Kernel of a Hubbard dimer from the T-matrix functional

Problem

A donor pair in a semiconductor is modelled as a two-electron Hubbard dimer,

H = −J∑(c₁†c₂ + c₂†c₁) + U(n₁↑n₁↓ + n₂↑n₂↓) + w(t)m, m = n₁ − n₂,

with a sum over spin, a weak bias w, and assumed values J = 5 meV and U = 12 meV. Take zero temperature and ħ = 1, so frequencies are energies. The particle-particle T-matrix functional, Hartree term included, is

Φ = Tr ln(1 + UΠ), Πᵢⱼ(t,t′) = −iGᵢⱼ↑(t,t′)Gᵢⱼ↓(t,t′).

G = −i⟨cc†⟩ and all responses are time-ordered, with creators to the left at equal times. Tr is −i∫dt times the trace over discrete indices, and δΦ = Tr(ΣδG) defines the self-energy Σ.

(a) Derive the Hartree-exchange-correlation kernel f from the Klein action.
(b) Evaluate f(ω) at zero bias.
(c) Find the excitation energy and test the f-sum rule.

Solution

(a) Restrict the Klein action

Y = Φ − Tr ln(−G⁻¹) − Tr(G₀⁻¹G − 1)

to Kohn–Sham functions G in the bias wₛ = w + v; G₀ is the noninteracting function in the bias w. Uniform potentials cancel from Y. With m now an expectation value, the last trace equals ∫vm dt.

Let s and s′ be diag(1, −1) acting at times t and t′. Since δG/δwₛ(t) = GsG, stationarity gives v = δΦ/δm, or

χₛv = Tr(ΣGsG), χₛ = δm/δwₛ = Tr(sGs′G),

where products imply time integrals. Varying again, with f = δv/δm and V = diag(v, −v), gives

χₛfχₛ = Tr[(GsG)(δΣ/δG)(Gs′G)] + Tr[(Σ − V)(GsGs′G + Gs′GsG)].

These are the vertex term and two self-energy insertions. The solution, f = δ²Φ/δm(t)δm(t′), is symmetric.

(b) Let (b₁, b₂) be the evolving occupied orbital; the empty one is (a₁, a₂) = (b₂*, −b₁*). Then Πᵢⱼ = i⟨PᵢPⱼ†⟩, time-ordered in the vacuum of two bosons A and B, with Pᵢ = aᵢ²A + bᵢ²B†. By Wick's theorem, exp(−iΦ) is the vacuum amplitude of the Hamiltonian

U∑Pᵢ†Pᵢ = U[S(A†A + BB†) + KA†B† + K*AB],

S = 1/2 + m²/8, K = 2b₁²b₂², |K| = 1/2 − m²/8.

With ρ = b₁*b₂, so that |ρ|² = |K|/2, the Schrödinger equation gives ṁ = −8J Im ρ and d(arg K)/dt = 4ε, where, to second order in m,

ε = J Re ρ/(2|ρ|²) = J + Jm²/8 − ṁ²/(32J).

Absorbing the phase of K into the bosons adds 2ε(A†A + B†B). A Bogoliubov transformation gives the instantaneous ground energy

E = √[(2ε + US)² − U²|K|²] − 2ε.

The parameters first change at second order in m, so first-order perturbation theory gives Φ = ∫E dt through that order. Expanding,

E = Λ − 2J + f₀m²/2 − (C − 1)ṁ²/(16J),

Λ = √(4J² + 2JU) = 14.83 meV,
C = (4J + U)/(2Λ) = 1.079,
f₀ = J(C − 1)/2 + U(2J + U)/(4Λ).

Hence

f(ω) = f₀ − (C − 1)ω²/(8J) = 4.65 meV − (0.00197 meV⁻¹)ω².

(c) The Kohn–Sham transition at 2J = 10 meV gives χₛ = 8J/(ω² − 4J²). For χ = δm/δw, the Dyson equation χ⁻¹ = χₛ⁻¹ − f yields

χ = (8J/C)/(ω² − ω₁²),

ω₁ = √[4J² + 4JU(2J + U)/(4J + U)] = 16.3 meV.

The lattice f-sum rule requires ω²χ → ⟨[m,[H,m]]⟩ = −4Eₖ as ω → ∞, where Eₖ is the hopping energy. The Klein ground energy is −2J + E = Λ − 4J, so the Hellmann–Feynman theorem gives

Eₖ = J ∂(Λ − 4J)/∂J = −2J(2 − C).

The kernel supplies the weight 8J/C = 37.08 meV, while −4Eₖ = 36.85 meV is smaller by the fraction (C − 1)² = 0.62 %. Since C − 1 = U²/(32J²) + O(U³), the sum rule holds through order U³.

The spectral weight 8J/C supplied by the kernel is plotted against U at J = 5 meV, together with the value −4Eₖ that the sum rule requires. Both start from 8J = 40 meV and fall almost together up to the assumed U = 12 meV. At stronger interaction they separate visibly, with the kernel giving too much weight.

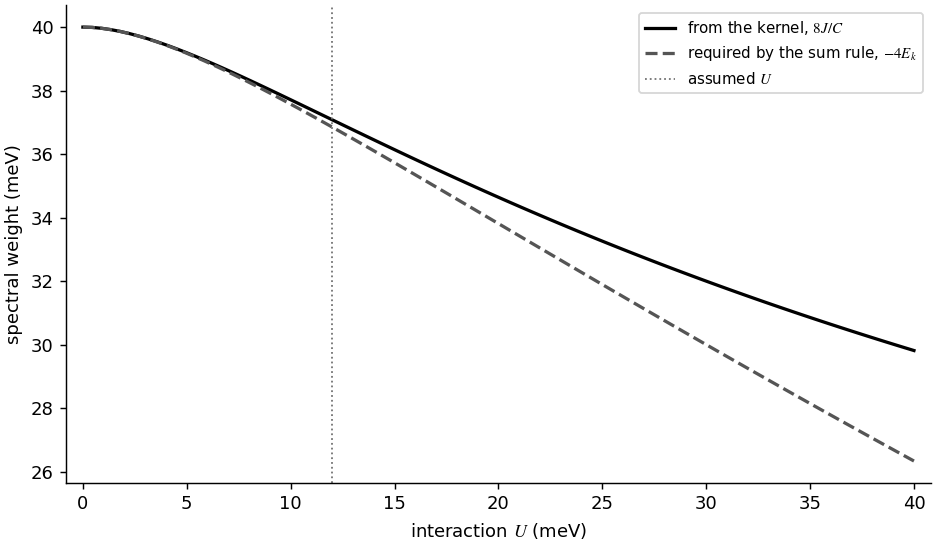

